Student: My copper fins stand in a vacuum test chamber, and I give them an assumed emissivity ε = 0.05. The gaps are 5 mm wide and the fins are 80 mm deep. So each channel has 33 times as much wall as opening. Multiply by ε, and the walls emit 1.65 times what a black surface stretched over the opening would emit. Have I beaten the black surface?

Lecturer: No. You have counted what the walls emit, and the opening passes what escapes. Part of the emission strikes the channel walls again, and part of that is absorbed. For a channel with one flat opening the result is

ε_a = 1 / [1 + (A_o/A_w)(1/ε − 1)].

Here A_w is the wall area, A_o the opening area and ε_a the apparent emissivity of the opening. Your deep channel gets ε_a = 0.635, which is below 1.

Student: Define ε_a properly before I argue with it.

Lecturer: Let the walls be at temperature T and the chamber at T_s. Write E_b = σT⁴ and E_s = σT_s⁴, with σ the Stefan–Boltzmann constant. Let Q be the net radiative heat leaving the walls through the openings, positive outwards. Then

Q = ε_a A_o (E_b − E_s).

A black plate of area A_o facing the same chamber has ε_a = 1.

Student: You said one flat opening. A channel may be open at the top and at both ends.

Lecturer: Then A_o is the sum of the flat openings, and we need one more quantity. Let φ be the fraction of diffuse radiation entering through the openings that strikes a wall before it leaves. The rest, 1 − φ, crosses from one opening straight to another. The general result is

ε_a = 1 / [1/φ + (A_o/A_w)(1/ε − 1)].

A single flat opening cannot see itself, so φ = 1 and the first formula returns. I will carry φ through both derivations.

Student: What are the common premises?

Lecturer: The walls are opaque, isothermal, grey and diffuse. Grey means here that the absorptivity equals ε for the wall's own radiation and for the chamber's radiation alike. Diffuse means that emitted and reflected radiation both follow the cosine law. The gap is evacuated, and ray optics applies. The chamber is black and isothermal. The openings lie on the convex outline of the fin block, so that radiation leaving one opening cannot enter another without first meeting the chamber.

Student: Go on, then. First derivation.

FIRST DERIVATION: A BALANCE OF RADIOSITIES

Lecturer: Let J be the radiosity of the wall, meaning all radiation leaving it per unit area, emitted and reflected. Let G be the mean irradiation, meaning the radiation arriving per unit area. The premise of this route is that J has one value over the whole wall. An opaque grey wall then obeys

J = εE_b + (1 − ε)G.

The net heat leaving the wall is

Q = A_w(J − G).

Student: You have two unknown fluxes there. Which one do you remove?

Lecturer: G. For ε < 1 the first equation gives G = (J − εE_b)/(1 − ε). Therefore

J − G = [(1 − ε)J − J + εE_b]/(1 − ε) = ε(E_b − J)/(1 − ε),

and so

Q = A_w ε(E_b − J)/(1 − ε).   (a)

Student: That is the wall's side. J is still unknown.

Lecturer: The openings give the second relation. Let F be the fraction of the diffuse radiation leaving the walls that goes directly to the openings. View-factor reciprocity says

A_w F = A_o φ.

The walls send A_w F J = A_o φ J out through the openings. The chamber sends A_o E_s in, and the walls intercept A_o φ E_s of it. Exchange among the walls cancels in the total, so

Q = A_o φ(J − E_s).   (b)

Student: Why does the chamber radiation that crosses from opening to opening not appear?

Lecturer: It never touches the wall, so it changes neither the wall's gain nor its loss. Now solve (a) for E_b − J, solve (b) for J − E_s, and add them. J drops out:

E_b − E_s = Q [(1 − ε)/(εA_w) + 1/(φA_o)].

Multiply by A_o and divide by Q. The left side becomes A_o(E_b − E_s)/Q, which is 1/ε_a by definition. Hence

1/ε_a = 1/φ + (A_o/A_w)(1/ε − 1).

That is the general result.

Student: You divided by 1 − ε. What about black walls?

Lecturer: For ε = 1 the wall equation gives J = E_b directly. Equation (b) then gives Q = φA_o(E_b − E_s), so ε_a = φ. The formula gives the same value at ε = 1.

Student: Fine, but all of that rests on a radiosity I cannot picture. Can you get there without J?

SECOND DERIVATION: COUNTING REFLECTIONS

Lecturer: Yes. Ask how well the channel absorbs, and follow the energy from one wall strike to the next. Radiation enters from the chamber at the rate A_o E_s, and a fraction φ of it strikes a wall. At each strike a fraction ε is absorbed and 1 − ε is reflected. Of the reflected part, a fraction p leaves through the openings before striking a wall again. The premise of this route is that p is the same wherever on the wall the reflection happens.

Student: So 1 − p goes on to another strike.

Lecturer: Right. From one strike to the next, the surviving energy is multiplied by (1 − ε)(1 − p). The absorbed fraction of everything that enters is therefore a geometric series:

α = φε[1 + (1 − ε)(1 − p) + (1 − ε)²(1 − p)² + …].

Since ε > 0, the ratio is below 1 and the series converges:

α = φε / [1 − (1 − ε)(1 − p)] = φε / [ε + p(1 − ε)].

Student: And p? If you quote reciprocity again, you have borrowed from the first route.

Lecturer: I will get it from equilibrium. The number p depends on geometry and on diffuse departure, not on ε. So I may find it by imagining the same channel with black walls, at the temperature of the chamber. Those walls emit A_w E_b, and a fraction p escapes directly. They absorb φA_o E_b from the chamber. At equal temperatures the second law forbids a net flow of heat, so

pA_w E_b = φA_o E_b,   hence   p = φA_o/A_w.

Now put p into α and divide numerator and denominator by φε:

α = 1 / [1/φ + (A_o/A_w)(1/ε − 1)].

Student: That is an absorptivity. I asked about emission.

Lecturer: One more use of equilibrium closes the gap. Let W be the radiation that the real, grey walls emit and that finally reaches the chamber, directly or after reflections. It depends on T and not on T_s. The walls' net loss is

Q = W − αA_o E_s.

Set T_s = T for a moment. Then Q = 0, so W = αA_o E_b. Because W does not depend on T_s, this value of W also holds when the chamber is at another temperature. Thus

Q = αA_o(E_b − E_s),

and comparison with the definition gives ε_a = α.

Student: Could I check W by following the emission itself?

Lecturer: You can. The walls emit εA_w E_b. A fraction p escapes at once, a fraction (1 − p)(1 − ε)p escapes after one reflection, and so on. The sum is

W = εA_w E_b × p/[ε + p(1 − ε)].

Insert pA_w = φA_o, and W = αA_o E_b comes back. This form also answers your opening question. Your estimate was εA_w E_b, and the factor you left out is the escaping fraction p/[ε + p(1 − ε)]. In your deep channel that fraction is 0.385.

A WORKED CHANNEL

Student: Put numbers on a shallower one. Say the gap stays at 5 mm and the fins are 20 mm deep.

Lecturer: Take a channel with a base, two facing fins and unbounded length, so that one opening remains. With gap width s and fin depth H, the areas per unit length are A_o = s and A_w = s + 2H. Then φ = 1 and A_w/A_o = 9.0. The apparent emissivity is

ε_a = 0.321.

With the walls at 350 K and the chamber at 300 K, the net loss per opening area is:

Flat surface with the fins' ε: 19.6 W/m²
Opening of the channel: 126 W/m²
Black surface: 392 W/m²

Student: So I have 9.0 times the wall and 6.43 times the heat.

Lecturer: Yes, in this model. The wall area enters in full, but the escaping fraction falls as the area grows. You can see both ends in the formula. If εA_w is much smaller than A_o, and A_w is also much larger than A_o, then ε_a approaches εA_w/A_o. If A_w grows without limit at fixed ε, ε_a approaches 1.

Student: How deep must the fins be to reach half of a black surface?

Lecturer: Set ε_a = 1/2. The second term in the denominator must then equal 1, so A_w/A_o = 1/ε − 1. With A_w/A_o = 1 + 2H/s this gives

H = (s/2)(1/ε − 2) = 45 mm.

Student: Now show me a case where φ matters.

Lecturer: Remove the base from the 20 mm channel, and let both sides of the slot face the chamber. There are now two openings of width s, a distance H apart. Hottel's crossed-string rule, for surfaces of unbounded length, gives the fraction crossing directly between them:

1 − φ = √[1 + (H/s)²] − H/s = 0.123.

The areas per unit length are A_o = 2s and A_w = 2H. The general formula gives ε_a = 0.170. If you put φ = 1 instead, you get 0.174, which is too high for this model. Black walls show the reason plainly: the slot would have ε_a = φ = 0.877, because one can see straight through it.

WHAT EACH ROUTE ASSUMES

Student: You had two special premises: uniform J in the first route and uniform p in the second. Are they different assumptions or the same one in two coats?

Lecturer: Let us test that. Let f be the fraction of diffuse radiation leaving a given wall point that goes directly to the openings. If J is uniform, then by reciprocity the point receives, per unit area, fE_s from the chamber and (1 − f)J from the walls. The local balance reads

J = εE_b + (1 − ε)[(1 − f)J + fE_s],

which rearranges to

ε(E_b − J) = (1 − ε)f(J − E_s).

Take ε < 1 and T ≠ T_s. J cannot equal E_s, because then the left side would have to vanish and E_b would equal E_s. So f is fixed by J, and a uniform J requires the same f at every wall point. Conversely, if f is the same everywhere, one uniform J satisfies the balance everywhere. That common f is the p of the second route.

Student: So the derivations differ in method, yet they ask the same thing of the shape.

Lecturer: Yes. Here is the ledger.

The first route assumes:
1. uniform radiosity J over the wall;
2. view-factor reciprocity between walls and openings;
3. an energy balance over the whole wall.

The second route assumes:
1. the same escape fraction p after every reflection;
2. no net heat flow between bodies at equal temperature;
3. an emission W that does not depend on the chamber temperature.

Both use the common premises: opaque, isothermal, grey and diffuse walls, an evacuated gap, ray optics, a black isothermal chamber, and openings on a convex outline.

Student: Does any shape satisfy the uniform premise exactly?

Lecturer: A spherical cavity with a flat circular opening does. Let the radius be r. Two wall points a distance d apart see each other at angles whose cosines are both d/(2r). The view factor per unit receiving area is

(d/2r)²/(πd²) = 1/(4πr²),

which does not contain d. Radiation passing through the flat opening would have struck the missing spherical cap. So f is the cap area divided by 4πr², and it is the same from every wall point.

Student: My channel is not a sphere. A fin tip sees much more of the chamber than the foot of the fin does.

Lecturer: Correct. For a point on the fin at depth z below the opening,

f = ½[1 − z/√(s² + z²)].

It tends to 1/2 at the tip, and at the foot of the 20 mm fin it is 0.0149. So in your channel uniform radiosity is imposed, not derived.

Student: Then I want to know what it costs.

Lecturer: Drop the premise and solve for a varying J. Cut each fin into twenty equal strips of height h, and keep the base as one surface. Each piece has its own radiosity. By symmetry, facing strips at the same depth share one value. The crossed-string rule gives the exchange areas per unit length. For strips on opposite fins whose positions differ by m steps, the exchange area is

½{√[s² + (m − 1)²h²] + √[s² + (m + 1)²h²] − 2√(s² + m²h²)}.

For a strip between depths z₁ and z₂ and the opening, it is

½[z₂ − z₁ + √(s² + z₁²) − √(s² + z₂²)].

The same expression serves for a strip and the base, with distances counted from the base. Between base and opening it is √(s² + H²) − H.

Student: And the equations?

Lecturer: For each piece, J = εE_b + (1 − ε)G, with G summed over all the pieces it sees. The equations are linear, and J = E_s everywhere solves them when E_b = E_s. So we may subtract E_s from every flux and solve with a chamber that sends nothing in. The results for the 20 mm channel are:

Uniform radiosity: ε_a = 0.321
Twenty strips per fin: ε_a = 0.299

The uniform value is higher than the strip value by 7.5 percent.

The fin depth H is varied here, with the gap held at 5 mm and ε at 0.05, and both results for ε_a are plotted beside your first estimate, εA_w/A_o. Your estimate climbs past the black surface, while both results for ε_a stay below it. The uniform value departs further from the strip value as the channel gets deeper.

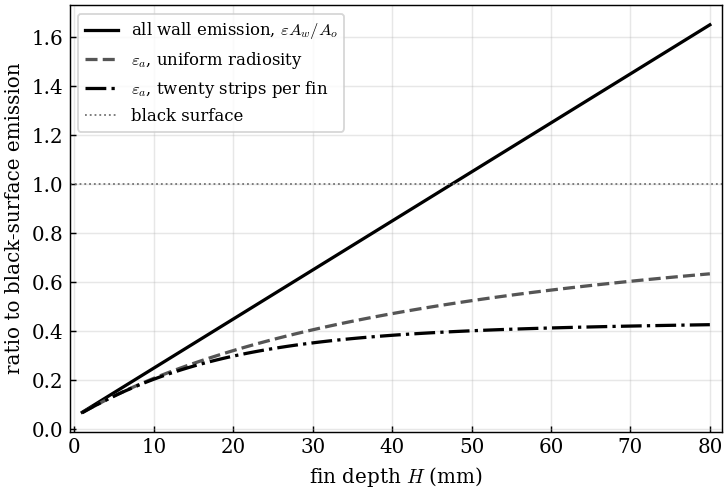

Student: If the formula can read high, perhaps the claim about the black surface also hangs on uniform radiosity.

Lecturer: It does not. Let the walls be hotter than the chamber and let J vary from point to point. Call its largest value J_m. Suppose J_m were above E_b. It would then also be above E_s. The irradiation of any point is a weighted mean of wall radiosities and E_s, so G ≤ J_m. At the point where J is largest this gives

J_m ≤ εE_b + (1 − ε)J_m,   hence   J_m ≤ E_b.

That contradicts the supposition, so J ≤ E_b at every wall point. The net loss is the sum of f(J − E_s) over the wall area. The sum of f over the wall area is φA_o, by reciprocity. Therefore

Q ≤ φA_o(E_b − E_s) ≤ A_o(E_b − E_s).

Student: So added fin area can raise the heat leaving my opening, but it cannot lift it above that of a black surface across the same opening.

Lecturer: Yes. The bound uses the common premises without uniform J or uniform p. The formula for ε_a uses one of those two as well.